# Spin–spin zero-field splitting of a triplet

Two electrons with parallel spins are two magnetic dipoles. Their interaction can split the three triplet levels without an applied field. This guide derives the splitting in five problems and ends with a model of the nitrogen-vacancy centre in diamond. At each **Predict** line, stop and write down your answer before reading on.

**Conventions.** Spin operators are dimensionless, $\mathbf S=\mathbf s_1+\mathbf s_2$, and $\mathbf r_{12}=\mathbf r_1-\mathbf r_2=(x_{12},y_{12},z_{12})$. Hartree atomic units hold until Problem 5, and the electron $g$ factor is 2. The starting point is the spin–spin part of the Breit–Pauli Hamiltonian,

$$H_{SS}=\alpha^2\left[\frac{\mathbf s_1\cdot\mathbf s_2}{r_{12}^3}-\frac{3(\mathbf s_1\cdot\mathbf r_{12})(\mathbf s_2\cdot\mathbf r_{12})}{r_{12}^5}\right]-\frac{8\pi}{3}\alpha^2\,\mathbf s_1\cdot\mathbf s_2\,\delta(\mathbf r_{12}).\tag{1}$$

It acts to first order on a triplet $\Phi(\mathbf r_1,\mathbf r_2)\chi_M$, where $\Phi$ is one normalised antisymmetric spatial function with bounded gradient. Spin–orbit coupling is left out, so $D$ and $E$ below are the spin–spin parts.

## Problem 1. From two spins to one

Show that for a triplet the interaction (1) can be written with the total spin $\mathbf S$ alone.

**Predict:** what does the contact term contribute?

**Solution.** Antisymmetry gives $\Phi(\mathbf r,\mathbf r)=0$, so the contact term contributes nothing. With a bounded gradient, $|\Phi|^2$ falls at least as $r_{12}^2$ near coincidence. This makes the average of the remaining $r_{12}^{-3}$ term converge.

For the dipolar term, expand the symmetrised product of total spins. Operators of different electrons commute, and for each spin one-half $s_is_j+s_js_i=\delta_{ij}/2$. Hence

$$S_iS_j+S_jS_i=\delta_{ij}+2\,(s_{1i}s_{2j}+s_{1j}s_{2i}).\tag{2}$$

Now contract (2) with the symmetric tensor $T_{ij}=(r_{12}^2\delta_{ij}-3r_ir_j)/r_{12}^5$, where $r_i$ are the components of $\mathbf r_{12}$. Its trace is zero, so the $\delta_{ij}$ term drops out:

$$\sum_{ij}T_{ij}\,s_{1i}s_{2j}=\frac12\sum_{ij}T_{ij}\,S_iS_j.\tag{3}$$

Averaging over $\Phi$ leaves a pure spin Hamiltonian,

$$H=\sum_{ij}D_{ij}S_iS_j,\qquad D_{ij}=\frac{\alpha^2}{2}\left\langle\frac{r_{12}^2\delta_{ij}-3r_ir_j}{r_{12}^5}\right\rangle.\tag{4}$$

## Problem 2. Two parameters are enough

Choose axes in which $D_{ij}$ is diagonal. Reduce (4) to its standard form.

**Predict:** how many independent numbers does a diagonal traceless tensor hold?

**Solution.** It holds two. Define

$$D=\tfrac32D_{zz},\qquad E=\tfrac12(D_{xx}-D_{yy}).$$

Since $D_{xx}+D_{yy}=-D_{zz}$, the other elements are $D_{xx}=-D/3+E$ and $D_{yy}=-D/3-E$. Therefore

$$H=\tfrac23DS_z^2-\tfrac13D(S_x^2+S_y^2)+E(S_x^2-S_y^2).$$

For $S=1$ the total is $S_x^2+S_y^2+S_z^2=2$, so $S_x^2+S_y^2=2-S_z^2$ and

$$\boxed{H=D\left(S_z^2-\tfrac23\right)+E\,(S_x^2-S_y^2)}\tag{5}$$

Inserting the elements of (4) gives

$$\boxed{D=\frac34\alpha^2\left\langle\frac{r_{12}^2-3z_{12}^2}{r_{12}^5}\right\rangle},\qquad E=\frac34\alpha^2\left\langle\frac{y_{12}^2-x_{12}^2}{r_{12}^5}\right\rangle.\tag{6}$$

The factor $3/4$ is the product of the $1/2$ from (3) and the $3/2$ in the definition of $D$.

## Problem 3. The three levels

Find the energies and states of (5).

**Predict:** which of the states $M=1,0,-1$ does the $E$ term connect?

**Solution.** Write $S_x^2-S_y^2=\tfrac12(S_+^2+S_-^2)$. Each term changes $M$ by two units, so it connects $M=1$ with $M=-1$. Because $S_+^2|-1\rangle=2|1\rangle$, the matrix element is $E$. In the order $M=1,0,-1$,

$$H=\begin{pmatrix}D/3&0&E\\0&-2D/3&0\\E&0&D/3\end{pmatrix}.\tag{7}$$

The state $|0\rangle$ has energy $-2D/3$. The combinations $(|1\rangle\pm|-1\rangle)/\sqrt2$ have energies $D/3\pm E$. The three energies sum to zero, so the interaction does not move the centre of the triplet.

When $E=0$, the pair $M=\pm1$ stays degenerate and lies $D$ above $M=0$. A negative $D$ reverses the order.

## Problem 4. Two localised spins

Orbitals $a$ and $b$ vanish outside spheres of radius $s$ whose centres are a distance $R$ apart along $z$, with $2s<R$. Find $D$ as $s/R\to0$.

**Predict:** for dipoles placed one behind the other along $z$, is $D$ positive or negative?

**Solution.** The normalised antisymmetric function is

$$\Phi=\frac{a(\mathbf r_1)b(\mathbf r_2)-b(\mathbf r_1)a(\mathbf r_2)}{\sqrt2}.$$

In $|\Phi|^2$ the cross terms contain $a$ and $b$ at the same point, so they vanish. The two remaining terms place $\mathbf r_{12}$ within a distance $2s$ of $+R\hat{\mathbf z}$ or $-R\hat{\mathbf z}$.

The function averaged in (6) is even in $\mathbf r_{12}$, scales as the inverse cube of length, and is continuous away from the origin. As $s/R\to0$, its average multiplied by $R^3$ therefore tends to its value at unit distance on the $z$ axis, which is $1-3=-2$. Thus

$$\boxed{D\to-\frac32\frac{\alpha^2}{R^3}},\qquad R^3E\to0.\tag{8}$$

The sign is negative: $M=\pm1$, with both spins along the line joining them, lies below $M=0$.

## Problem 5. A model nitrogen-vacancy centre

In this centre a nitrogen atom sits beside a vacant site, and three carbon atoms also border the vacancy. Let $z$ run from the nitrogen to the vacancy.

The model keeps two unpaired electrons and three real, normalised carbon orbitals $c_1,c_2,c_3$. These are centred on an equilateral triangle of side $d$ perpendicular to $z$. They do not overlap, and their size is taken to zero relative to $d$, as in Problem 4. The electrons form a triplet in

$$e_x=\frac{2c_1-c_2-c_3}{\sqrt6},\qquad e_y=\frac{c_2-c_3}{\sqrt2}.$$

Find $D$ and $E$, then evaluate $D$ for an assumed side $d=$ 0.25 nm.

**Predict:** the separations now lie across $z$ instead of along it. What happens to the sign of $D$?

**Solution.**

*Step 1: the spatial function.* Write $[ij]=\{c_i(\mathbf r_1)c_j(\mathbf r_2)-c_j(\mathbf r_1)c_i(\mathbf r_2)\}/\sqrt2$. Expanding the antisymmetric product of $e_x$ and $e_y$ and using $[ii]=0$ and $[ji]=-[ij]$ gives

$$\Phi=\frac{[12]+[23]+[31]}{\sqrt3}.\tag{9}$$

The two electrons are on different carbon atoms, and each pair of atoms has probability $1/3$. Cross terms between different pairs contain two different orbitals at the same point, so they vanish.

*Step 2: the averages.* Every pair has $r_{12}=d$ and $z_{12}=0$. The function averaged for $D$ in (6) is therefore $1/d^3$ for each pair, and

$$D=\frac34\frac{\alpha^2}{d^3}.\tag{10}$$

**Predict:** does the triangle leave any $E$?

The three sides point along in-plane angles that differ by $2\pi/3$. For a side at angle $\varphi$, $y_{12}^2-x_{12}^2=-d^2\cos2\varphi$ and $2x_{12}y_{12}=d^2\sin2\varphi$. Both sum to zero over the three sides. Hence $E=0$ and $D_{xy}=0$. Since $z_{12}=0$, also $D_{xz}=D_{yz}=0$, so the chosen axes are principal axes.

*Step 3: laboratory units.* The coupling $\alpha^2$ in atomic units equals $(\mu_0/4\pi)(2\mu_B)^2$ in SI units. As a frequency,

$$\frac Dh=\frac{3}{4}\,\frac{\mu_0}{4\pi}\,\frac{(2\mu_B)^2}{h\,d^3}.\tag{11}$$

For the assumed side this gives $D/h=$ 2.49 GHz, or $D=$ 0.0103 meV. From (7), the model levels are:

| State | Energy divided by $h$ (GHz) |
|---|---|
| $M=0$ | −1.66 |
| $M=\pm1$ | 0.831 |

*Step 4: check the geometry.* If the two spins instead sat on a line along $z$ at the same distance, (8) would give $D/h=$ −4.98 GHz. Turning the separation from along $z$ to across $z$ reverses the sign and halves the magnitude, because $r_{12}^2-3z_{12}^2$ changes from $-2d^2$ to $d^2$.

The two curves lie on opposite sides of zero and both approach it as the spins move apart. They show $D/h$ against the separation $d$, for the triangle across $z$ from (11) and for two spins on a line along $z$ from (8). The vertical line marks the assumed side of 0.25 nm.

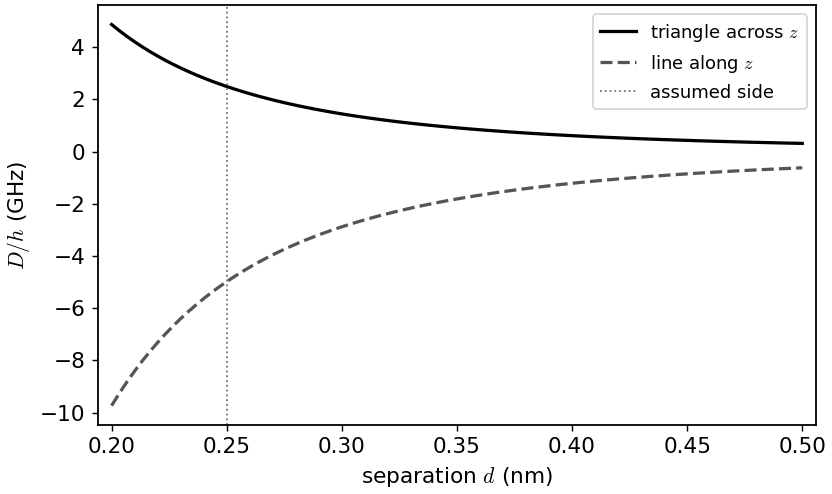

In this model the nitrogen-vacancy triplet thus has $M=0$ lowest and a degenerate pair $M=\pm1$ a distance $D$ above it. The threefold arrangement of the carbon atoms removes $E$, and the inverse cube of their separation sets $D$.